# Rietveld phase fractions from scale factors

## Statement

A film is a homogeneous mixture of crystalline phases $p=1,\dots,n$. Phase $p$ has a unit cell of volume $V_p$ that contains $Z_p$ formula units of mass $M_p$, and $S_p$ is its refined Rietveld scale factor. Under premises 1 to 6 below, its weight fraction is

$$
W_p=\frac{S_pZ_pM_pV_p}{\sum_{j=1}^{n}S_jZ_jM_jV_j}. \tag{1}
$$

The volume fraction within the crystalline matter is

$$
v_p=\frac{S_pV_p^2}{\sum_j S_jV_j^2}. \tag{2}
$$

For polymorphs of one compound, such as C49 and C54 TiSi$_2$, the formula masses are equal and cancel from (1).

## Premises and conventions

1. **Kinematic scattering.** Each crystallite scatters the incident beam once, and the intensities of different crystallites add.
2. **Sharp lines.** The crystallites are large enough that structure factor and angular factors may be replaced by their values at the reciprocal lattice point across each diffraction peak.
3. **Random orientation.** The irradiated volume holds so many crystallites of each phase that the sum over them equals an average over uniformly distributed orientations. A later section replaces this premise by a known texture.
4. **Homogeneous mixing without microabsorption.** The volume $c_p$ of phase $p$ per unit volume of film is the same at every depth and lateral position. Radiation scattered by any phase is attenuated with the same mean linear coefficient $\bar\mu$.
5. **Complete model.** The film is fully crystalline and every phase is refined. Structures and profiles in the model are correct, and the calculated patterns of the phases and the background are linearly independent.
6. **Geometry.** The measurement is a symmetric $\theta$–$2\theta$ scan with a parallel beam of wavelength $\lambda$ and cross-section $A_0$, which falls wholly on the film. The detector accepts a small fixed solid angle $\Delta\Omega$.

The scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$. Reciprocal lattice vectors $\mathbf G$ include the factor $2\pi$. The structure factor $F_{pk}$ of line $k$ is that of the whole cell to which $V_p$ and $Z_p$ refer, in electrons, with occupancies and displacement factors included. The multiplicity $m_{pk}$ counts all symmetry-equivalent $\mathbf G$, including $-\mathbf G$.

The Rietveld model for the intensity at angle $2\theta_i$ is

$$
y_i=b_i+\sum_p S_p\sum_k m_{pk}|F_{pk}|^2L(\theta_{pk})A(\theta_{pk})\,\phi_{pk}(2\theta_i-2\theta_{pk}), \tag{3}
$$

where $b_i$ is the background and $\phi_{pk}$ is a profile of unit area in $2\theta$. The Lorentz–polarisation factor $L$ and the absorption factor $A$ are the same functions for all phases. No power of $V_p$ is written separately in (3), so $S_p$ contains the explicit factor $1/V_p^2$ derived in (9).

## Proof

### Step 1: one crystallite

Drop the phase index for the moment. Let a crystallite consist of $N$ cells at lattice vectors $\mathbf R_n$. With the classical electron radius $r_e$ and polarisation factor $C(\theta)$, its kinematic differential cross-section is

$$
\frac{d\sigma}{d\Omega}(\mathbf q)=r_e^2\,C\,|F(\mathbf q)|^2\,\Big|\sum_{n=1}^{N}e^{i\mathbf q\cdot\mathbf R_n}\Big|^2 .
$$

Integrate the last factor over one reciprocal cell centred on $\mathbf G$. Write $\mathbf q=\sum_i x_i\mathbf b_i$, where the $\mathbf b_i$ are the reciprocal basis vectors. Each $x_i$ then runs over an interval of length one, and $d^3q=[(2\pi)^3/V]\,dx_1dx_2dx_3$. The squared sum is a double sum of terms $e^{i\mathbf q\cdot(\mathbf R_n-\mathbf R_{n'})}$. Since $\mathbf q\cdot(\mathbf R_n-\mathbf R_{n'})$ is $2\pi$ times an integer combination of the $x_i$, each term with $n\ne n'$ integrates to zero. The $N$ diagonal terms remain:

$$
\int\Big|\sum_n e^{i\mathbf q\cdot\mathbf R_n}\Big|^2d^3q=N\,\frac{(2\pi)^3}{V}.
$$

The crystallite volume is $v_c=NV$. By premise 2, $F$ and $C$ may be taken out of the integral, so

$$
J\equiv\int_{\mathbf G}\frac{d\sigma}{d\Omega}\,d^3q=r_e^2\,C\,|F|^2\,\frac{(2\pi)^3v_c}{V^2}. \tag{4}
$$

One factor $1/V$ comes from the number of cells in a given volume, the other from the volume of the reciprocal cell.

### Step 2: average over orientations

In the symmetric scan, $\mathbf q$ lies along the film normal. Turning the crystallite through all orientations with equal probability carries $\mathbf q$, seen from the crystal axes, over all directions $\hat{\mathbf q}$ with density $1/4\pi$. Hence

$$
\Big\langle\frac{d\sigma}{d\Omega}\Big\rangle(q)=\frac1{4\pi}\int\frac{d\sigma}{d\Omega}(q\hat{\mathbf q})\,d^2\hat q .
$$

Multiply by $q^2dq$ and integrate across the line. The element $q^2\,dq\,d^2\hat q$ is $d^3q$, so each of the $m$ equivalent reciprocal lattice points contributes $J/4\pi$. By premise 2, $q^2$ may be replaced by $G^2$ within the line, which gives

$$
\int_{\text{line}}\Big\langle\frac{d\sigma}{d\Omega}\Big\rangle dq=\frac{mJ}{4\pi G^2}
=\frac{2\pi^2r_e^2\,C\,m|F|^2v_c}{V^2G^2}. \tag{5}
$$

### Step 3: from $q$ to the scattering angle

Differentiating $q=(4\pi/\lambda)\sin\theta$ with respect to $2\theta$ gives $dq=(2\pi/\lambda)\cos\theta\,d(2\theta)$. Divide (5) by $(2\pi/\lambda)\cos\theta$ and insert $G=(4\pi/\lambda)\sin\theta$:

$$
\int_{\text{line}}\Big\langle\frac{d\sigma}{d\Omega}\Big\rangle d(2\theta)
=\frac{r_e^2\lambda^3}{16\pi}\,\frac{v_c}{V^2}\,m|F|^2L(\theta),
\qquad L(\theta)=\frac{C(\theta)}{\sin^2\theta\cos\theta}. \tag{6}
$$

The result is proportional to $v_c$. Adding the crystallites of one phase therefore replaces $v_c$ by their total volume, whatever their distribution of sizes.

### Step 4: absorption in the film

The beam illuminates an area $A_0/\sin\theta$. Radiation scattered at depth $z$ travels a total path $2z/\sin\theta$ in the film. For film thickness $t$, the volume of phase $p$ weighted by attenuation is

$$
c_p\int_0^t\frac{A_0}{\sin\theta}\,e^{-2\bar\mu z/\sin\theta}\,dz=c_pA_0A(\theta),
\qquad
A(\theta)=\frac{1-e^{-2\bar\mu t/\sin\theta}}{2\bar\mu}. \tag{7}
$$

Premise 4 enters twice: $c_p$ leaves the integral because it does not depend on depth, and $A(\theta)$ carries no phase index because $\bar\mu$ is common.

### Step 5: meaning of the scale factor

Let $\Phi$ be the incident photon flux per unit area, $\tau$ the counting time per point and $\eta$ the detector efficiency. The area of line $k$ of phase $p$ is the product of $\Phi\tau\eta\,\Delta\Omega$ with (6), in which $v_c$ is replaced by (7):

$$
E_{pk}=K\,\frac{c_p}{V_p^2}\,m_{pk}|F_{pk}|^2L(\theta_{pk})A(\theta_{pk}),
\qquad
K=\frac{\Phi\tau\eta\,\Delta\Omega\,A_0\,r_e^2\lambda^3}{16\pi}. \tag{8}
$$

In (3) the same area is $S_pm_{pk}|F_{pk}|^2L(\theta_{pk})A(\theta_{pk})$. The choice

$$
S_p=K\,\frac{c_p}{V_p^2} \tag{9}
$$

thus reproduces every line. By the linear independence in premise 5, no other set of scale factors reproduces the noise-free pattern, so (9) is the refined value.

### Step 6: weight fractions

Solving (9) for the volume gives $c_p=S_pV_p^2/K$. Division by $\sum_jc_j$ cancels $K$ and proves (2). A cell of volume $V_p$ has mass $Z_pM_p$, so the density of the phase is $\rho_p=Z_pM_p/V_p$. The mass of phase $p$ per unit volume of film is

$$
c_p\rho_p=\frac{S_pV_p^2}{K}\,\frac{Z_pM_p}{V_p}=\frac{S_pZ_pM_pV_p}{K}.
$$

Since the refined phases make up the whole film, $W_p=c_p\rho_p/\sum_jc_j\rho_j$. The common factor $1/K$ cancels, which proves (1). $\blacksquare$

## Consequences

**Choice of cell.** Describe the same crystal by a cell $\nu$ times as large. Then $V'=\nu V$ and $Z'=\nu Z$. At each reflection of the original lattice, the $\nu$ copies of the original cell scatter in phase, so $F'=\nu F$; at the additional indices they cancel. Equation (9) gives $S'=S/\nu^2$, and therefore

$$
S'Z'MV'=\frac{S}{\nu^2}\,(\nu Z)\,M\,(\nu V)=SZMV .
$$

The weight fraction is independent of the cell chosen, provided that $F$, $Z$ and $V$ refer to the same cell.

**Texture.** Replace premise 3 by a known distribution of orientations. Let $P_p(\hat{\mathbf q})/4\pi$ be the probability density for the film normal to lie along direction $\hat{\mathbf q}$ of the crystal axes, with $P_p$ smooth across each peak. In step 2 each equivalent point then contributes $P_p(\hat{\mathbf G})J/4\pi$. The line area is multiplied by the mean $\bar P_{pk}$ of $P_p$ over the $m_{pk}$ equivalent directions. If $\bar P_{pk}$ is included as a factor in (3), then (9) and (1) hold unchanged. If a single line of each phase is fitted with the random model instead, the fitted scale factor is $S_p\bar P_{pk}$, and the weight ratio of two phases is wrong by the ratio of their $\bar P_{pk}$.

**Unrefined material.** Suppose that a mass fraction $W_a$ of the film is amorphous and is mixed in under premise 4, with its scattering described by the background. Equation (9) still holds for the crystalline phases. Equation (1) then gives fractions of the crystalline mass, and the fraction of the total mass is $(1-W_a)W_p$.

**Two polymorphs.** Let index 1 denote C49 and index 2 denote C54, and define

$$
r=\frac{S_2}{S_1},\qquad \kappa=\frac{Z_2V_2}{Z_1V_1}.
$$

With $M_1=M_2$, equation (1) becomes

$$
W_2=\frac{\kappa r}{1+\kappa r},\qquad W_1=\frac1{1+\kappa r}. \tag{10}
$$

Equal formula masses also make the weight fraction equal to the fraction of formula units. If the film contained C49 alone at the start and holds these two phases during the transformation, $W_2$ is the transformed fraction of the TiSi$_2$.

Differentiating (10) at fixed $\kappa$ gives $r\,dW_2/dr=\kappa r/(1+\kappa r)^2=W_1W_2$. To first order, a standard uncertainty $u(r)$ therefore leads to

$$
u(W_2)=W_1W_2\,\frac{u(r)}{r}. \tag{11}
$$

## Numerical illustration: a TiSi$_2$ film during transformation

Consider a model film of C49 and C54 TiSi$_2$ that satisfies premises 1 to 6. The cell contents and cell volumes in the table are assumed model parameters. The scale factors are given readings from one scan, in a common arbitrary unit. Atomic masses of 47.867 amu for Ti and 28.085 amu for Si give $M=$ 104.037 amu for both phases.

| Quantity | C49 | C54 |
|---|---:|---:|
| Scale factor $S$ | 2.0 | 0.8 |
| Formula units per cell $Z$ (assumed) | 4 | 8 |
| Cell volume $V$ in Å$^3$ (assumed) | 180 | 340 |
| $SZMV$ in amu nm$^3$ | 149.8 | 226.4 |
| Weight fraction $W$ | 0.398 | 0.602 |
| Volume fraction $v$ | 0.412 | 0.588 |

The ratios are $r=$ 0.400 and $\kappa=$ 3.78, and (10) gives the same $W_2=$ 0.602. The bare share $S_2/(S_1+S_2)=$ 0.286 is smaller than $W_2$, because the product $ZV$ is larger for C54 in this model.

How far does the bare share of the scale factors fall short of the C54 weight fraction at other compositions? The plot shows $W_2$ from (10) against $S_2/(S_1+S_2)$ at fixed $\kappa=$ 3.78, with the bare share itself as a straight line for comparison. The two agree only when a single phase is present; for every mixture $W_2$ lies above the bare share.

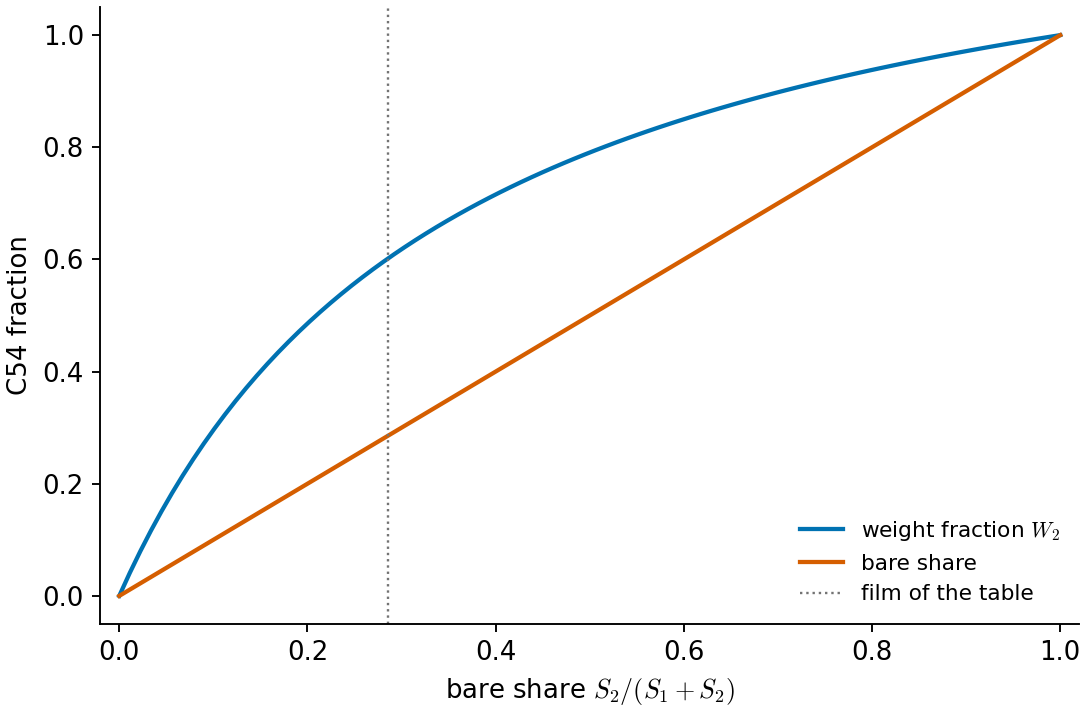

The densities $ZM/V$ of the model phases are 3.84 g/cm$^3$ for C49 and 4.06 g/cm$^3$ for C54. Weighting the volume fractions with these densities returns the weight fractions in the table.

For a given relative standard uncertainty $u(r)/r=$ 0.04, equation (11) yields $u(W_2)=$ 0.0096. The C54 weight fraction of the model film is thus 0.602 with a standard uncertainty of 0.0096 from the scale-factor ratio.